Question: How does the convergence rate of Gummel iteration scale in a resistor that carries a current?

I am trying to understand Gummel iteration for the drift-diffusion equations on the simplest problem with a current in it: a uniformly doped n-type layer in a uniform field. My example is GaAs doped to 10¹⁷ cm⁻³, at 1 kV/cm and 300 K. The solution is a constant electron density and a linear potential. If I start slightly away from it, by what factor does one cycle shrink the error, and which dimensionless groups control that factor? I would like the small and large limits of each parameter with their first corrections, and the positions of the crossovers. Also, which wavenumber should I use when the layer has two contacts, and does the mesh change the answer?

Answer

One cycle multiplies a small potential error of wavenumber k along the field by a factor ρ of magnitude

  |ρ| = g / [√(k² + g²) (1 + k²L_D²)],   (1)

where g = |E|/V_T, V_T = k_BT/q is the thermal voltage and L_D is the Debye length. The factor is close to 1 when the wave is long compared with both 1/g and L_D. Here is the derivation, followed by the limits one parameter at a time.

1. Premises and the cycle

Take electrons as the sole carriers, with Boltzmann statistics, a constant mobility μ and the Einstein relation. The donors are fully ionised and have uniform density N. The temperature T and permittivity ε are uniform, the state is steady, and there is no generation or recombination. All numbers below belong to this model. With q the positive elementary charge, ψ the potential and n the electron density,

  ε∇²ψ = q(n − N),
  ∇·J = 0,  J = qμ(V_T∇n − n∇ψ).

Define the quasi-Fermi potential φ by n = N exp[(ψ − φ)/V_T]. Choose the x axis along the field, so that E > 0. The solution is n = N and ψ = φ = −Ex.

A cycle has two steps, each solved to convergence and without damping.

(a) Hold ψ fixed and solve the continuity equation for n, which gives φ.

(b) Hold φ fixed and solve the nonlinear Poisson equation, with n = N exp[(ψ − φ)/V_T], for the new ψ.

Write the errors as

  ψ = −Ex + V_T u,  n = N(1 + ν),  φ = −Ex + V_T f,

and keep first order in u, ν and f, so that f = u − ν. Step (a) becomes ∇²ν + g ∂ν/∂x = ∇²u. Substituting ν = u − f gives

  ∇²f + g ∂f/∂x = g ∂u/∂x.   (2)

In step (b) the relative density error is u_new − f, so

  u_new − L_D²∇²u_new = f,  L_D² = εV_T/(qN).   (3)

Now take an unbounded layer and a plane-wave error whose wavevector has length k > 0 and makes an angle θ with the field. Equation (2) gives f = u g cos θ/(g cos θ + ik), and (3) divides this by 1 + k²L_D². Hence u_new = ρu with

  ρ = g cos θ / [(g cos θ + ik)(1 + k²L_D²)].   (4)

The direction enters by replacing g with g cos θ. A wavevector perpendicular to the field has ρ = 0, and at given k the one along the field has the largest |ρ|. From here on θ = 0, for which the magnitude of (4) is (1). Every mode with k > 0 has |ρ| < 1.

It is convenient to use the decay per cycle Γ and the number of cycles C that reduces the mode tenfold:

  Γ = −ln|ρ| = ½ ln(1 + k²/g²) + ln(1 + k²L_D²),  C = (ln 10)/Γ.   (5)

The first term of Γ comes from the continuity step and the second from the Poisson step.

2. Dimensional analysis

The mobility cancels from ∇·J = 0. When the density is measured in units of N, the equations contain V_T and the combination qN/ε; the solution adds E and the error adds k. These four quantities are built from two units, volt and metre, so they form two independent dimensionless groups:

  κ = kL_D,  γ = gL_D,  |ρ| = γ / [√(κ² + γ²)(1 + κ²)].

The group γ describes the layer without reference to the error. Its square is γ² = εE²/(Nk_BT), twice the ratio of the field energy density to Nk_BT. It compares the Debye length with 1/g, the distance over which the potential drops by one thermal voltage.

Two similarity laws follow. Multiplying k and E by a number a, and N by a², leaves ρ unchanged. So does multiplying T, E and N by the same number at fixed k and ε.

For your layer I use the static dielectric constant 12.87 of GaAs at 300 K (compiled value, Rakita 2019). Then

  V_T = 25.9 mV,
  1/g = 259 nm,
  L_D = 13.6 nm,
  γ = 0.0525.

3. Small and large wavenumber

The two factors in (1) turn over at k = g and at k = 1/L_D. These points divide the k axis into three ranges, and which of the two comes first depends on whether γ is below or above 1.

Long waves, k ≪ g and k ≪ 1/L_D. Expanding both logarithms in (5),

  Γ = k²Λ² − k⁴[1/(4g⁴) + L_D⁴/2] + …,  Λ² = 1/(2g²) + L_D².   (6)

The count C ≈ (ln 10)/(kΛ)² grows as the square of the wavelength, and |ρ| → 1 as k → 0 at any nonzero field.

The phase of ρ shows what the iteration does to such an error. From (4), ln ρ = −ik/g − k²Λ² + O(k³), so after m cycles the wave exp(ikx) has become, to this order,

  exp[ik(x − m/g) − mk²Λ²].

A smooth error is carried along the field by 1/g per cycle, and it spreads with a diffusion coefficient Λ² per cycle. The displacement is of first order in k and the decay of second order, which is why long waves move a long way before they shrink. In your layer Λ = 183 nm.

Intermediate waves for γ ≪ 1, that is g ≪ k ≪ 1/L_D. The continuity step does most of the contraction:

  |ρ| ≈ (g/k)[1 − g²/(2k²) − k²L_D²].   (7)

Intermediate waves for γ ≫ 1, that is 1/L_D ≪ k ≪ g. The Poisson step does most of it:

  |ρ| ≈ (kL_D)⁻²[1 − (kL_D)⁻² − k²/(2g²)].

Short waves, k ≫ g and k ≫ 1/L_D. Both steps contract strongly:

  |ρ| ≈ [g/(k³L_D²)][1 − g²/(2k²) − (kL_D)⁻²].   (8)

On logarithmic axes the slope of |ρ| against k therefore runs through 0, −1, −3 for small γ and through 0, −2, −3 for large γ.

The wavenumber, in the form κ = kL_D, is varied in the figure, which shows |ρ| from (1) for your layer (γ = 0.0525), for γ = 1 and for γ = 20. Your layer's curve leaves the plateau |ρ| ≈ 1 near k = g and steepens again near k = 1/L_D, whereas the curve for large γ stays on the plateau until k approaches 1/L_D and bends a second time near k = g. At γ = 1 the two crossovers coincide, and the slope passes from 0 to −3 with no intermediate range.

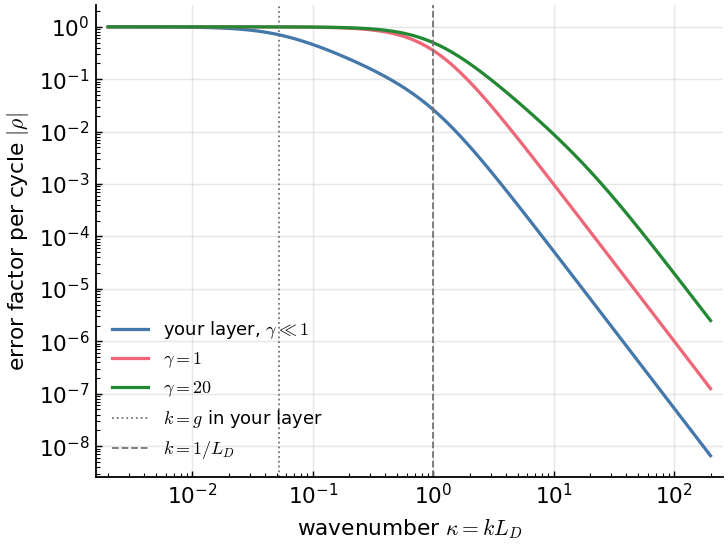

A boundary between slow and fast modes is the wavenumber k½ at which one cycle halves the error. It solves (1 + k²/g²)(1 + k²L_D²)² = 4. For small γ, the first approximation k² = 3g² inserted in the second bracket gives k²/g² ≈ 3 − 24γ². For large γ, the first approximation kL_D = 1 inserted in the first bracket gives k²L_D² ≈ 1 − 1/γ². Thus

  k½ ≈ √3 g(1 − 4γ²) for γ ≪ 1,
  k½ ≈ (1/L_D)[1 − 1/(2γ²)] for γ ≫ 1.

Your layer has small γ. Its two crossovers lie at the wavelengths 2π/g = 1.62 μm and 2πL_D = 85.2 nm. Solving the halving condition numerically gives k½/g = 1.714, against 1.713 from the expansion; the wavelength is 0.948 μm. Equation (1) gives:

  wavelength (μm) | continuity factor | Poisson factor | magnitude of ρ | C
  10 | 0.9871 | 0.99993 | 0.9870 | 176
  1 | 0.5243 | 0.9928 | 0.5205 | 3.53
  0.3 | 0.182 | 0.925 | 0.168 | 1.29
  0.02 | 0.0123 | 0.0522 | 6.43 × 10⁻⁴ | 0.313

For comparison, (6) gives |ρ| = 0.9870 for the first row, (7) gives 0.167 for the third, and (8) gives 6.41 × 10⁻⁴ for the fourth.

4. Small and large field

Fix k and the doping. For E ≪ kV_T,

  |ρ| ≈ (g/k)[1 − g²/(2k²)]/(1 + κ²).

The factor is proportional to the field. At E = 0 the source term in (2) vanishes, and one cycle removes the first-order error. The limits do not commute: taking E → 0 first gives ρ = 0, while taking k → 0 first gives ρ = 1.

For E ≫ kV_T,

  |ρ| ≈ [1 − k²/(2g²)]/(1 + κ²).

At fixed wavelength a high field thus drives |ρ| up to the ceiling 1/(1 + κ²), which is close to 1 if κ ≪ 1.

There is a second crossover, where the two steps contribute equally to Γ. By (5) this happens when 1 + k²/g² = (1 + κ²)², or γ² = 1/(2 + κ²). For κ ≪ 1 it is independent of k and lies at the field

  E× = V_T/(√2 L_D) = √[Nk_BT/(2ε)].

For such waves, expanding the reciprocal of (6) on either side of E× gives

  C ≈ 2(ln 10)(g/k)²[1 + k²/(2g²) − (E/E×)²] for kV_T ≪ E ≪ E×,
  C ≈ [(ln 10)/κ²][1 + κ²/2 − (E×/E)²] for E ≫ E×.

The cost is small below kV_T, grows as E² between the two crossovers, and saturates above E×.

At your doping E× = 13.5 kV/cm, so your field is below it. For a wavelength of 1 μm the first crossover is at kV_T = 1.62 kV/cm. The ceiling for that wave is |ρ| = 0.9928, so within the model no field makes it need more than 318 cycles per decade.

5. Doping and temperature

The doping enters through L_D alone. At fixed k write κ² = N_k/N, with N_k = εV_Tk²/q. The Poisson factor is then

  1/(1 + κ²) ≈ 1 − N_k/N for N ≫ N_k,
  1/(1 + κ²) ≈ (N/N_k)(1 − N/N_k) for N ≪ N_k.

Heavier doping slows the iteration, up to the limit |ρ| = g/√(k² + g²). In that limit (3) reduces to u_new = f: charge neutrality hands the whole quasi-Fermi error back to the potential. For the wavelength 1 μm, N_k = 7.26 × 10¹⁴ cm⁻³.

For long waves the relevant comparison is between the two terms of Λ². Since 2γ² = N×/N with N× = 2εE²/(k_BT),

  Λ ≈ [1 + N×/(2N)]/(√2 g) for N ≫ N×,
  Λ ≈ L_D[1 + N/(2N×)] for N ≪ N×.

At your field N× = 5.50 × 10¹⁴ cm⁻³. Raising the doping from your value without limit would increase the long-wave count by the fraction N×/N, which is 0.55 percent.

The temperature appears in both terms:

  Λ² = (k_BT)²/(2q²E²) + εk_BT/(q²N).

At fixed E, N and ε, the long-wave count therefore scales as 1/T² when 2γ² ≪ 1 and as 1/T when 2γ² ≫ 1. The relative corrections to C are −2γ² and −1/(2γ²) respectively. The crossovers in field, doping and temperature are one condition, 2γ² = 1, read along three different axes.

6. Small and large length: a resistor with contacts

Put ohmic contacts at x = 0 and x = ℓ. They hold ψ at its correct values and n at N, so u = ν = f = 0 at both ends. Let the errors depend on x alone, and let a prime denote d/dx. The length brings in the group

  v = gℓ = V/V_T,

where V = Eℓ is the applied voltage.

Set w = u′, which is proportional to the error in the field, and p = f′. Both have zero mean, because u and f vanish at the ends. Equation (2) reads

  p′ + gp = gw.

Integrating from 0 to ℓ gives p(ℓ) = p(0). We can therefore expand in a Fourier series of period ℓ with no boundary term left over. The wavenumbers are k = 2πj/ℓ with j a nonzero integer, and each coefficient of p is g/(g + ik) times that of w. By Parseval's theorem the root-mean-square value of p is at most r₀ times that of w, where

  r₀ = v/√(v² + 4π²).   (9)

For the Poisson step, expand f and u_new in the functions sin(jπx/ℓ) with j ≥ 1. Equation (3) divides each coefficient by 1 + (jπL_D/ℓ)², and the smallest divisor has j = 1. Combining the two steps, each cycle multiplies the root-mean-square field error by at most

  r = r₀/(1 + π²L_D²/ℓ²).   (10)

Since r < 1, the linearised iteration converges at every bias and every doping.

In the quasi-neutral limit L_D → 0 the bound is attained. There u_new = f, and substitution in (2) shows that exp(ikx) − 1, with k = 2πj/ℓ, is an eigenfunction with eigenvalue g/(g + ik). So the wavenumber to use in this limit is 2π/ℓ, and the slowest contraction factor is r₀. It depends on the applied voltage and the temperature, and on neither the field nor the length separately.

The limits of (9), with C₀ = −(ln 10)/ln r₀, are

  r₀ ≈ [v/(2π)][1 − v²/(8π²)] for v ≪ 2π,
  C₀ ≈ (ln 10)[v²/(2π²) + 1] for v ≫ 2π.   (11)

The crossover is at V = 2πV_T = 162 mV, which at your field means ℓ = 1.62 μm. Well above it, doubling the voltage quadruples the number of cycles. The slowest eigenvalues form a complex pair with phase ∓arctan(2π/v), so the error oscillates as it decays, with a period that approaches v cycles at high bias.

The Debye factor in (10) has its own crossover at ℓ = πL_D = 42.6 nm. Well below that length it is (ℓ/πL_D)²[1 − (ℓ/πL_D)²]. Well above it, it adds π²L_D²/ℓ² to the guaranteed decay per cycle, which at high bias is a relative increase of γ²/2.

At your field and doping, with the last column computed from the bound (10):

  ℓ (μm) | V (V) | r₀ | C₀ | upper bound on C
  1 | 0.100 | 0.5243 | 3.566 | 3.556
  10 | 1 | 0.9871 | 176.8 | 176.6
  100 | 10 | 0.99987 | 1.746 × 10⁴ | 1.743 × 10⁴

For the middle row, (11) gives C₀ = 176.8, and the quasi-neutral oscillation period is 39.0 cycles.

7. Fine and coarse meshes

Take a uniform one-dimensional mesh of spacing h, the three-point second difference in Poisson's equation, and the Scharfetter–Gummel current on each edge:

  J = (qμV_T/h)[n₊B(Δ) − n₋B(−Δ)],  B(z) = z/(exp z − 1).

Here − and + label the left and right nodes, and Δ = (ψ₊ − ψ₋)/V_T. The uniform solution has Δ = −P, where P = gh is the cell Péclet number, the new dimensionless group.

Use B(−z) − B(z) = z and B(−z) + B(z) = z coth(z/2). The first-order error in the current is then proportional to

  σ(ν₊ − ν₋) + P(ν₊ + ν₋)/2 − (u₊ − u₋),  σ = (P/2) coth(P/2).

Continuity makes this the same on all edges, so for a Fourier mode with 0 < kh < 2π it vanishes. With s = sin(kh/2) and c = cos(kh/2), that gives ν = 2is u/(Pc + 2iσs). The second difference replaces k² by 4s²/h² in the Poisson step, and the factor per cycle becomes

  ρ_h = [Pc + 2i(σ − 1)s] / [(Pc + 2iσs)(1 + 4s²L_D²/h²)].   (12)

As h → 0, σ → 1 and (12) returns to (4) with θ = 0. For long waves, with kh, k/g and kL_D all small, the decay per cycle is k²Λ_h², where

  Λ_h² = (2σ − 1)/(2g²) + L_D².

Expanding σ for small and large P,

  Λ_h² ≈ 1/(2g²) + L_D² + h²/12 for P ≪ 1,
  Λ_h² ≈ h/(2g) − 1/(2g²) + L_D² for P ≫ 1.

The two asymptotes of σ, namely 1 and P/2, meet at P = 2. At your field this is h = 517 nm. Because σ increases with P, a coarser mesh makes long waves decay faster.

Now add the contacts, take M = ℓ/h intervals, and let L_D → 0. The nodal values of exp(ikx) − 1, with k = 2πj/ℓ and j = 1, …, M − 1, are eigenvectors with the eigenvalues (12), since the added constant shifts the current equally on all edges. The magnitude of (12) falls as tan²(kh/2) rises, because σ > σ − 1 ≥ 0. The slowest pair is therefore j = 1 and j = M − 1. For P ≫ 1 and M ≫ 2π its decay per cycle is k²h/(2g) to leading order, and

  C ≈ (ln 10) vM/(2π²).

On a fixed mesh with M ≫ 2π, the count thus grows as V² for 2π ≪ v ≪ 2M and linearly in V for v ≫ 2M.

For the resistor of length 100 μm at your field, in the quasi-neutral limit:

  M | h (μm) | P | C from (12) | C from Λ_h
  20 | 5 | 19.3 | 957 | 952
  100 | 1 | 3.87 | 5750 | 5750
  1000 | 0.100 | 0.387 | 1.70 × 10⁴ | 1.70 × 10⁴

Refining the mesh raises the number of cycles per decade toward the continuum value of 1.75 × 10⁴.